# Prediction: doubling the rotation of a (110) surface leaves the anion where it is

The rotation angle of a zinc-blende (110) surface is widely read as a measure of how far the anion stands out: more rotation, more protrusion. I predict that this fails soon after the geometry drawn here. If the rotation is doubled from 23.3° to 46.6°, the green dot in panel (b) should stay put to within its own size, while the magenta dot sinks to the lower frame of the panel.

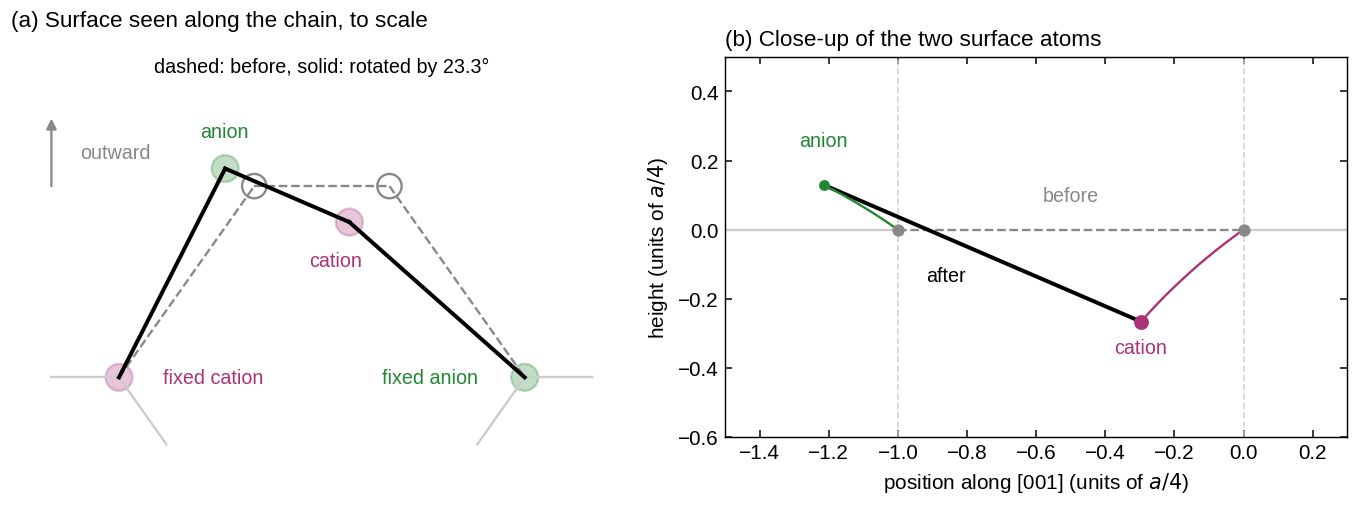

The drawn angle minimises the band energy of a tight-binding slab with round parameters, a model compound rather than GaAs itself. Bond lengths are kept and the deeper layers are fixed. The doubled angle is imposed, not a new equilibrium: at 40° the slab already lies 0.26 eV per surface cell above its minimum.

**The argument.** In panel (a), lay a straightedge from the raised anion to the fixed anion at lower right. The surface cation lies above this line, at a shallow kink between two black segments. Those segments have fixed projected lengths, so for this one anion position there are exactly two places for the cation: the one drawn, and its mirror image below the line.

The straightedge descends at about 34.9°. The chain bond descends at 23.3°, which is 11.6° shallower. In the mirror image it must be 11.6° steeper:

$$34.9^\circ+11.6^\circ=46.5^\circ .$$

This is twice the present rotation to within about 0.1°. The near-exact factor of two is a coincidence of the starting angle; the existence of a second rotation with the same anion position is not.

**What happens in between.** As the rotation grows, the kink at the cation opens until the two segments form one straight line, at 34.8°. The anion is then as far from the fixed anion as the linkage allows. This is a dead point: further rotation pulls the anion back along the arc by which it came.

In three dimensions, the straight line means that the cation's three bonds lie in a plane. The anion therefore stands highest exactly when the *cation* becomes planar.

**What panel (b) should show at 46.6°**, with lengths in units of $a/4$, where $a$ is the cubic lattice constant:

- The green curve runs past the present dot by a short stub, gaining only 0.014 in height, and then retraces itself. The final green dot covers the present one.
- The magenta curve continues down and to the left without turning, ending near $(-0.53,\,-0.60)$. Compare that depth with the present one: it more than doubles.
- The black line becomes much steeper. The height difference between the two atoms grows from $\sin 23.3^\circ=0.40$ to $\sin 46.6^\circ=0.73$, and the cation supplies essentially all of the increase.

**Where the prediction is fragile.** The stub is small enough to be hidden by bond relaxation. Lengthening the anion's back bond by 1%, with its direction kept, would raise the anion by about 0.015, as much as the whole remaining outward stroke. A calculation with free bond lengths and mobile deeper layers could thus blur or remove the turning point. If it instead found the anion far higher at 46.6°, the added height would have to come from those released constraints, since rotation alone cannot supply it.

**What follows for structure determination.** Within this rigid linkage, the anion's height above the deeper layers is a poor gauge of rotation anywhere near 35°, and the same height can belong to two different angles. The cation's depth has no such ambiguity over the range considered here. To fix the angle, measure the atom that sinks, or the height difference between the two.